\section*{Question}

A memory bank counts the activations of each row. After every $M$ activations it mitigates the row with the highest count. An attacker may activate $R$ rows whose counts are equal at the start.

(a) Find the largest count produced by spreading the activations evenly over the rows not yet mitigated.
(b) Show that no schedule gives a larger count within the first $R$ mitigation periods.
(c) Enclose the result between logarithmic expressions.
(d) Find the largest count when the attack goes on longer and mitigated rows are used again.
(e) Bound the change caused by activations being whole numbers.
(f) State the condition on the one-sided threshold, and evaluate it for a bank that mitigates only at every second refresh command.

\section*{Premises and conventions}

\begin{enumerate}
\item There are $R\ge 2$ attacked rows, and no other row is activated by the attacker. The count of a row is the number of its activations since its last mitigation, or since the start if it has not been mitigated. All counts start at zero.
\item A period consists of $M\ge 1$ activations followed by one mitigation. The mitigation refreshes the victims of the row with the highest count and sets that count to zero. Ties are broken in any manner. The mitigation adds nothing to the counts of the $R$ rows.
\item In the fluid limit, the activations given to a row in one period may be any non-negative real number. Their sum over the rows is $M$. Part (e) returns to whole numbers.
\item The one-sided threshold $N_1$ is the number of activations of one neighbouring row, since the last refresh of the victim, at which the victim can first lose its data. No victim is disturbed by two of the $R$ rows.
\item Ordinary refresh of the victims is not credited. The bank is called safe if every count stays below $N_1$.
\end{enumerate}

Harmonic numbers are written
\begin{equation}
H_n=\sum_{i=1}^{n}\frac1i ,\qquad H_0=0 .
\label{harm}
\end{equation}
The symbol $P_n$ denotes the largest count at the end of period $n$, just before the mitigation. Counts do not fall during a period, so $P_n$ is also the largest count reached at any moment of that period.

\section*{Solution to (a): even spreading}

Let $k$ be the number of rows not yet mitigated. The attack begins with $k=R$, and each period lowers $k$ by one, as the following argument shows.

Suppose that the $k$ rows have the same count $x_k$ at the start of a period. Each receives $M/k$ activations, so each ends the period with $x_k+M/k$. The rows mitigated earlier have count zero and receive nothing. The highest count therefore belongs to one of the $k$ rows, and the mitigation removes one of them. The other $k-1$ rows keep their common count:
\begin{equation}
x_{k-1}=x_k+\frac Mk ,\qquad x_R=0 .
\label{drain}
\end{equation}
The supposition of equal counts holds at the start and is passed on from each period to the next. Adding \eqref{drain} from $k=R$ down to $k=2$ gives
\begin{equation}
x_1=M\sum_{k=2}^{R}\frac1k=M(H_R-1).
\end{equation}
In period $R$ the one remaining row receives all $M$ activations. Its count just before mitigation is
\begin{equation}
P_R=x_1+M=M H_R .
\label{peak}
\end{equation}
The peaks of the earlier periods are $x_k+M/k=x_{k-1}$ with $k\ge2$. They are partial sums of the same positive terms and hence smaller than \eqref{peak}. The largest count of the even schedule is $MH_R$.

\section*{Solution to (b): no schedule does better in $R$ periods}

Now the schedule is arbitrary, and mitigated rows may be activated again. Let $a_m(n)$ be the average of the $m$ largest counts right after mitigation $n$, with $a_m(0)=0$. The key step is the inequality
\begin{equation}
a_m(n)\le a_{m+1}(n-1)+\frac{M}{m+1},\qquad 1\le m\le R-1 .
\label{lemma}
\end{equation}

\textbf{Proof.} Order the counts just before mitigation $n$ as $y_1\ge y_2\ge\dots\ge y_R$. The mitigation replaces $y_1$ by zero. The $m$ largest counts afterwards are then $y_2,\dots,y_{m+1}$, which exist because $m+1\le R$. Leaving out the largest member of a list cannot raise its average, so
\begin{equation}
a_m(n)=\frac1m\sum_{i=2}^{m+1}y_i\le\frac1{m+1}\sum_{i=1}^{m+1}y_i .
\end{equation}
The $m+1$ rows in the last sum received at most $M$ activations in period $n$. At the start of that period their counts added up to at most $(m+1)\,a_{m+1}(n-1)$, since no $m+1$ rows have a larger sum than the $m+1$ largest. Division by $m+1$ gives \eqref{lemma}. $\square$

A single row gains at most $M$ in one period, so
\begin{equation}
P_n\le a_1(n-1)+M .
\label{last}
\end{equation}
For $n\le R$, apply \eqref{lemma} successively with $m=1,2,\dots,n-1$. Each use goes back by one period and adds one row to the average:
\begin{equation}
a_1(n-1)\le a_n(0)+M\sum_{i=2}^{n}\frac1i=M(H_n-1).
\end{equation}
Insertion in \eqref{last} yields
\begin{equation}
P_n\le M H_n\le M H_R ,\qquad 1\le n\le R .
\label{short}
\end{equation}
Part (a) reaches the right-hand side at $n=R$. Hence $MH_R$ is the maximum over all fluid schedules of at most $R$ periods.

\section*{Solution to (c): logarithmic enclosure}

Euler's constant is $\gamma=\lim_{k\to\infty}(H_k-\ln k)=0.577$, rounded. Define $d_k=H_k-\ln k-\gamma$, which tends to zero as $k\to\infty$. Its decrease in one step is
\begin{equation}
d_k-d_{k+1}=\int_k^{k+1}\frac{dx}{x}-\frac1{k+1}.
\label{step}
\end{equation}
The integrand exceeds $1/(k+1)$ for $k\le x<k+1$, so the step is positive. The function $1/x$ is strictly convex for $x>0$, so its integral is smaller than the area of the trapezium under the chord:
\begin{equation}
\int_k^{k+1}\frac{dx}{x}<\frac12\left(\frac1k+\frac1{k+1}\right).
\end{equation}
Equation \eqref{step} therefore implies
\begin{equation}
0<d_k-d_{k+1}<\frac12\left(\frac1k-\frac1{k+1}\right).
\end{equation}
Sum over all $k\ge R$. The middle expression telescopes to $d_R$ because $d_k\to0$, and the right-hand side telescopes to $1/(2R)$. The result is
\begin{equation}
\ln R+\gamma<H_R<\ln R+\gamma+\frac1{2R}.
\label{log}
\end{equation}
The estimate $M(\ln R+\gamma)$ thus lies below the count $MH_R$ that the attacker reaches, by less than $M/(2R)$. An upper bound on the count needs the right-hand side of \eqref{log}.

\section*{Solution to (d): longer attacks}

\textbf{Upper bound.} Let $T(n)$ be the sum of all $R$ counts after mitigation $n$, and set
\begin{equation}
q=1-\frac1R .
\end{equation}
Just before mitigation $n$ the sum is $T(n-1)+M$. The largest count is at least the average, so the mitigation removes at least the fraction $1/R$ of this sum:
\begin{equation}
T(n)\le q\,[T(n-1)+M],\qquad T(0)=0 .
\label{total}
\end{equation}
Iteration gives a geometric sum,
\begin{equation}
T(n)\le M\sum_{i=1}^{n}q^i=M\frac{q(1-q^n)}{1-q}=M(R-1)(1-q^n),
\label{tsol}
\end{equation}
where $1-q=1/R$ and $qR=R-1$ were used. After a mitigation one row has count zero, so the other $R-1$ rows carry the whole sum. Their average obeys
\begin{equation}
a_{R-1}(n)=\frac{T(n)}{R-1}\le M(1-q^n),
\label{avg}
\end{equation}
which also holds at $n=0$.

Take $n\ge R-1$ and apply \eqref{lemma} with $m=1,\dots,R-2$. This goes back $R-2$ periods from mitigation $n-1$:
\begin{equation}
a_1(n-1)\le a_{R-1}(n-R+1)+M(H_{R-1}-1).
\end{equation}
For $R=2$ no application is needed and the relation is an equality. With \eqref{last} and \eqref{avg},
\begin{equation}
P_n\le M\beta_n,\qquad \beta_n=H_{R-1}+1-q^{\,n-R+1},\quad n\ge R-1 .
\label{long}
\end{equation}
At $n=R$ the last terms give $1-q=1/R$, so $\beta_R=H_R$, in agreement with \eqref{short}. Since $0<q<1$, $\beta_n$ grows with $n$.

\textbf{The bound is reached.} For $n\ge R$ let $L=n-R+1\ge1$. The attacker first uses $L$ levelling periods, each of which ends with all $R$ counts equal before the mitigation. After the $j$th of these mitigations, $R-1$ rows have a common count $h_j$ and one row has count zero. Levelling in the next period requires
\begin{equation}
h_{j+1}=\frac{(R-1)h_j+M}{R}=q h_j+\frac MR ,\qquad h_0=0 ,
\end{equation}
and the solution is
\begin{equation}
h_j=M(1-q^j).
\label{level}
\end{equation}
Substitution confirms it: $qM(1-q^j)+M(1-q)=M(1-q^{j+1})$. The row at zero receives $h_{j+1}$, and each other row receives $h_{j+1}-h_j=Mq^j/R$. All these amounts are positive, so the schedule is allowed.

After the $L$ levelling periods, the attacker spreads activations evenly over the $R-1$ rows with count $h_L$ and drops each row once it is mitigated. The argument of part (a), with $R-1$ rows and starting count $h_L$, adds $MH_{R-1}$ to the last row. These are $R-1$ further periods, so the peak occurs in period $L+R-1=n$ and equals
\begin{equation}
P_n=M(1-q^L)+MH_{R-1}=M\beta_n .
\end{equation}
Equation \eqref{long} is therefore sharp for every $n\ge R$. The case $L=1$ is the even schedule of part (a). As $n\to\infty$ the peaks approach, without reaching it, the value
\begin{equation}
M\beta_\infty=M(1+H_{R-1})=M\left(H_R+1-\frac1R\right).
\label{sup}
\end{equation}
Using mitigated rows again thus raises the limit above $MH_R$ by $M(1-1/R)$.

\section*{Solution to (e): whole activations}

Let $M$ and all activations be whole numbers. Such schedules are special fluid schedules, so the upper bounds \eqref{short} and \eqref{long} remain true. For a lower bound on what the attacker can reach, follow the schedule of part (d) but give each activation to a row with the lowest count among those in use. Call a set of counts balanced if its members differ by at most one. An activation of a lowest member keeps a balanced set balanced, and so does the removal of a member.

Consider $k$ balanced counts with average $b$ and largest member $y$. If $r$ of them, $1\le r\le k$, have the value $y$ and the others $y-1$, then
\begin{equation}
y-b=1-\frac rk\le1-\frac1k .
\label{bal}
\end{equation}

\textbf{Levelling.} Before each levelling period after the first, one row is at zero and the other $R-1$ are balanced. Their lowest count is at most their average, which is below $M$ by \eqref{avg}. Fewer than $M$ activations therefore lift the row at zero to that lowest count, and the period ends with all $R$ counts balanced. By \eqref{bal} with $k=R$, the mitigation removes at most the average plus $1-1/R=q$, so
\begin{equation}
T(j)\ge q\,[T(j-1)+M]-q=q\,[T(j-1)+M-1].
\end{equation}
This is \eqref{total} with the inequality reversed and $M$ replaced by $M-1$. Hence the $R-1$ remaining rows have, after $L$ periods, an average of at least $(M-1)(1-q^L)$.

\textbf{Narrowing.} Let $c_k$ be the average of the $k$ rows in use at the start of a period. They end it balanced with average $b=c_k+M/k$. Removing the largest count leaves, for $k\ge2$,
\begin{equation}
c_{k-1}=\frac{kb-y}{k-1}=b-\frac{y-b}{k-1}\ge b-\frac1k=c_k+\frac{M-1}{k}.
\end{equation}
Summing from $k=R-1$ to $k=2$ and adding the last $M$ activations gives
\begin{equation}
P_n\ge(M-1)(1-q^L)+(M-1)(H_{R-1}-1)+M .
\end{equation}
Collecting terms and including the upper bound,
\begin{equation}
1+(M-1)\beta_n\le P_n\le M\beta_n,\qquad n\ge R ,
\label{integer}
\end{equation}
for this whole-number schedule. At $n=R$ the factor $\beta_n$ is $H_R$.

\section*{Solution to (f): threshold and illustration}

In the fluid limit the conditions for safety are
\begin{equation}
\begin{aligned}
N_1&>M H_R &&\text{for attacks of at most $R$ periods,}\\
N_1&\ge M(1+H_{R-1}) &&\text{for attacks of any length.}
\end{aligned}
\label{safe}
\end{equation}
Each is necessary and sufficient. In the first line the largest count is reached, so equality is unsafe. In the second line the counts approach the bound from below, so equality is safe. By part (e), both conditions remain sufficient for whole activations.

\textbf{Mitigation at every second refresh command.} Consider a model bank with an assumed spacing of refresh commands $t_I=4000$ ns, an assumed time $t_B=300$ ns for which each command blocks the bank, and an assumed row cycle time $t_C=48$ ns. The mitigation takes place within $t_B$. Between two commands the attacker can make
\begin{equation}
N_a=\left\lfloor\frac{t_I-t_B}{t_C}\right\rfloor=77
\end{equation}
activations. The first command of each pair mitigates no row, so
\begin{equation}
M=2N_a=154 .
\end{equation}

Let the attacker use $R=1024$ rows. Then $H_R=7.5092$, and an attack of $R$ periods lasts $2Rt_I=8.19$ ms. Its fluid peak is
\begin{equation}
MH_R=1156.41,
\end{equation}
while $M(\ln R+\gamma)=1156.34$ lies slightly lower, as \eqref{log} requires. With whole activations, \eqref{integer} places the peak between 1149.9 and 1156.4. A threshold $N_1=1157$ is thus safe for attacks of at most $R$ periods.

Now let the attack last $n=4000$ periods, or 32 ms. Equation \eqref{long} gives $M\beta_n=1301.9$, and by \eqref{integer} the whole-number schedule reaches at least 1294.4. This exceeds the threshold just found, which is therefore unsafe for the longer attack. For attacks of any length the bound is
\begin{equation}
M(1+H_{R-1})=1310.3,
\end{equation}
and the whole-number threshold $N_1=1311$ is sufficient.

The plot below shows the fluid maximum $M\beta_n$ and the lower bound from \eqref{integer} for the whole-number schedule against the number of periods $n\ge R$, with $R=1024$ and $M=154$ held fixed. The fluid maximum starts at $MH_R$ for $n=R$ and flattens towards $M(1+H_{R-1})$. The whole-number bound starts slightly below $MH_R$ but soon rises above it, so a threshold set just above $MH_R$ fails once the attack goes on long enough.

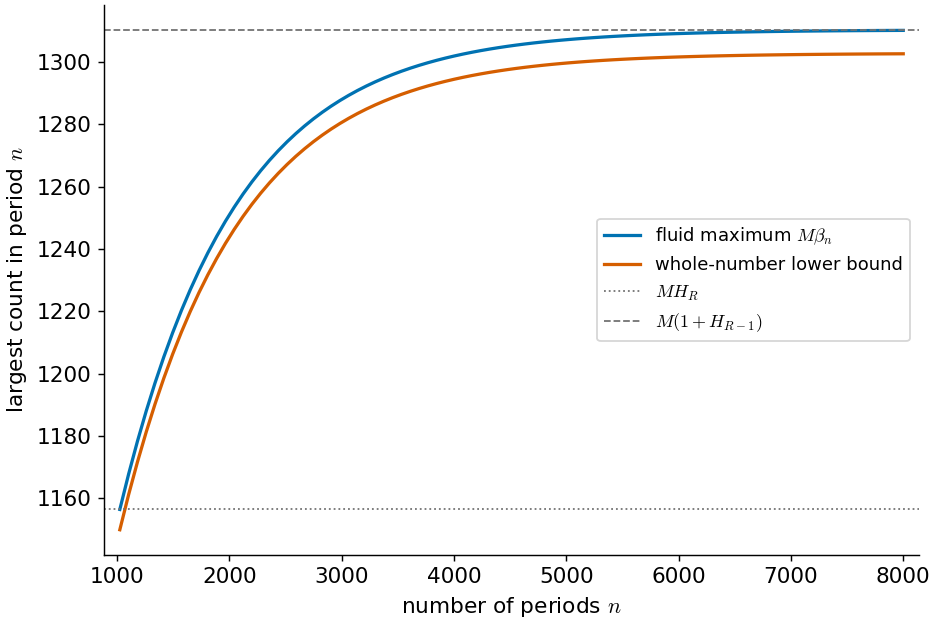

If the same bank mitigated at every refresh command, $M$ would be $N_a=77$. At fixed $R$ the bound is proportional to $M$, so it would be 655.1. Mitigating only at every second refresh command doubles the one-sided bound.